Dear colleague,

You asked what fraction of the silver atoms sputtered from a spike under $\mathrm{Au_2^+}$ ions leaves with more than 40 eV. **The first attempt below is wrong.** It takes a spectrum derived for an ideal line spike and extends its tail past the cutoff set by the finite initial temperature.

**Premises.** I write $\theta=k_BT$. The spike is a line normal to the surface, with energy $Q$ per length, constant diffusivity $D$ and constant heat capacity $C$ per volume. The ambient temperature is set to zero, and emission takes away no heat. Atoms of mass $m$ and constant density $n$ are locally Maxwellian and cross a planar barrier $U$. The barrier height, $U=$ 3 eV, and the peak initial temperature, $\theta_0=$ 5 eV, are assumed parameters, so the numbers below are those of the model.

The barrier removes $U$ from the energy of motion normal to the surface and leaves the parallel part unchanged. Inside, the flux is distributed as $\theta^{-2}e^{-(e_z+e_\parallel)/\theta}$ in the normal and parallel energies, with total $n\sqrt{\theta/2\pi m}$. Summing over all divisions of the outside energy $E$ between the two parts gives a factor $E$. The emitted flux per energy is therefore

$$j(E,\theta)=\frac{n}{\sqrt{2\pi m}}\,E\,\theta^{-3/2}e^{-(E+U)/\theta}.$$

## The wrong attempt

An ideal line source cools as

$$\theta(r,t)=\frac{a}{t}\,e^{-r^2/4Dt},\qquad a=\frac{k_BQ}{4\pi DC}.$$

At fixed $t$, the area element $2\pi r\,dr$ becomes $4\pi Dt\,d\theta/\theta$, with $0<\theta<a/t$. At fixed $\theta$, time then runs from $0$ to $a/\theta$, and $\int t\,dt=a^2/2\theta^2$. Hence

$$S(E)=2\pi Da^2\int_0^\infty j(E,\theta)\,\frac{d\theta}{\theta^3}
=K\,\Gamma(\tfrac72)\,\frac{E}{(E+U)^{7/2}},\qquad K=\frac{2\pi Da^2n}{\sqrt{2\pi m}}.\tag{1}$$

The maximum lies where $E+U=\tfrac72E$, that is at $E=2U/5=$ 1.20 eV. With $q=U/(U+E_1)$, the fraction above $E_1$ is

$$f_{\rm wrong}=\tfrac52q^{3/2}-\tfrac32q^{5/2}.$$

For $E_1=$ 40 eV this gives 0.0441, which is the wrong answer.

## The symptom

Every emitting patch has $\theta\le\theta_0$. In any mixture of such patches, $S/E$ is a sum of terms proportional to $e^{-E/\theta}$ with positive weights, so

$$-\frac{d}{dE}\ln\frac{S}{E}\ \ge\ \frac1{\theta_0}.$$

Equation (1) gives $7/[2(E+U)]$ for the left side. At 40 eV that is 0.0814 per eV, while the bound demands at least 0.200 per eV. The violation begins at $E=\tfrac72\theta_0-U=$ 14.5 eV. Beyond this energy the power law falls more slowly than the hottest patch permits.

## The faulty line

The fault is the lower time limit $0$, which gives the first integral of (1) both its upper limit $\infty$ and its too large weight $\theta^{-3}$. It admits temperatures that your spike never had. Equation (1) is correct for the ideal line, whose initial temperature is unbounded.

## The mended derivation

Let the spike start with the Gaussian profile $\theta_0e^{-r^2/4Dt_0}$, where $t_0=a/\theta_0$. This is the line solution entered at time $t_0$, with the same $Q$. Time at fixed $\theta$ now runs from $t_0$ to $a/\theta$, so

$$S(E)=2\pi Da^2\int_0^{\theta_0}j(E,\theta)\left(\frac1{\theta^3}-\frac1{\theta_0^2\,\theta}\right)d\theta.$$

With $y=\theta_0/\theta$ and $x=(E+U)/\theta_0$,

$$S(E)=K\,E\,\theta_0^{-7/2}\int_1^\infty\!\sqrt y\,(y^2-1)\,e^{-xy}\,dy
=K\,\Gamma(\tfrac72)\,\frac{E}{(E+U)^{7/2}}\,G(x),$$

$$G(x)=\frac{\Gamma(\tfrac72,x)-x^2\,\Gamma(\tfrac32,x)}{\Gamma(\tfrac72)},$$

where $\Gamma(s,x)$ is the upper incomplete gamma function.

For $\theta_0\to\infty$ at fixed $E$, $x\to0$ and $G\to1$, which restores (1). For large $x$, the region near $y=1$ dominates the integral and

$$G(x)\simeq\frac{2x^{3/2}e^{-x}}{\Gamma(\tfrac72)}.$$

The tail is thus cut off exponentially. At 40 eV the logarithmic slope of $S/E$ is now 0.251 per eV, which satisfies the bound.

Integrating over energies above $E_1$ gives the corrected fraction $f=N(E_1)/N(0)$, with

$$N(E_1)=\int_1^\infty (y^2-1)\,y^{-3/2}\left(1+\frac{yE_1}{\theta_0}\right)e^{-y(E_1+U)/\theta_0}\,dy.$$

## Size of the error

| Quantity | Ideal line | Finite $\theta_0$ |
|---|---|---|
| Energy of the maximum (eV) | 1.20 | 1.08 |
| Fraction above 40 eV | 0.0441 | 4.06 × 10⁻⁵ |

The wrong attempt overstates the fraction by a factor of 1090. At 40 eV itself, for equal $Q$, $D$ and $C$, it overstates the spectrum by a factor $1/G=$ 288.

How does the error in the fraction depend on the threshold $E_1$? The plot shows the fraction above $E_1$ for the ideal line and for the finite initial temperature, with $U=$ 3 eV and $\theta_0=$ 5 eV held fixed. The curves start together at 1 and draw ever further apart, because the ideal line keeps its power-law tail while the finite $\theta_0$ cuts the tail off exponentially.

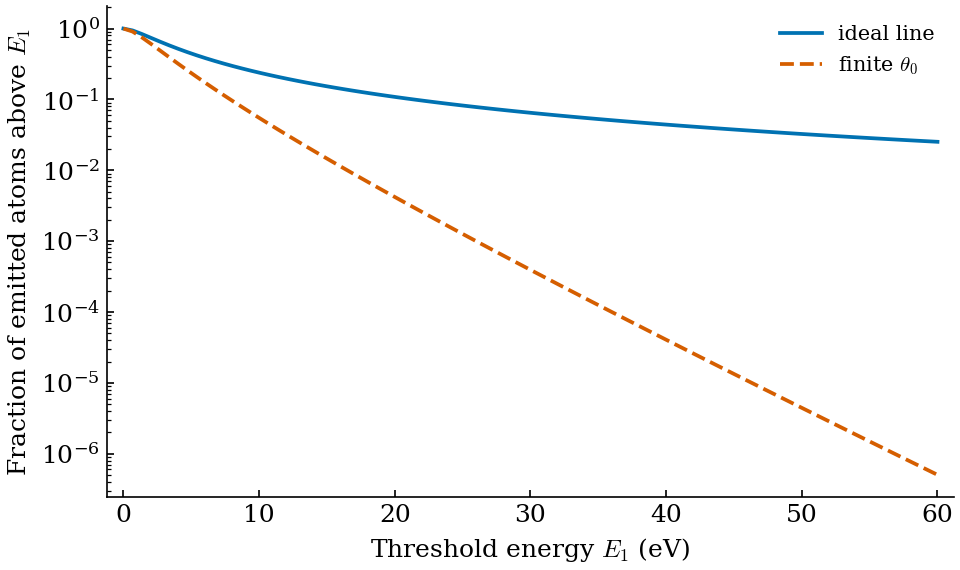

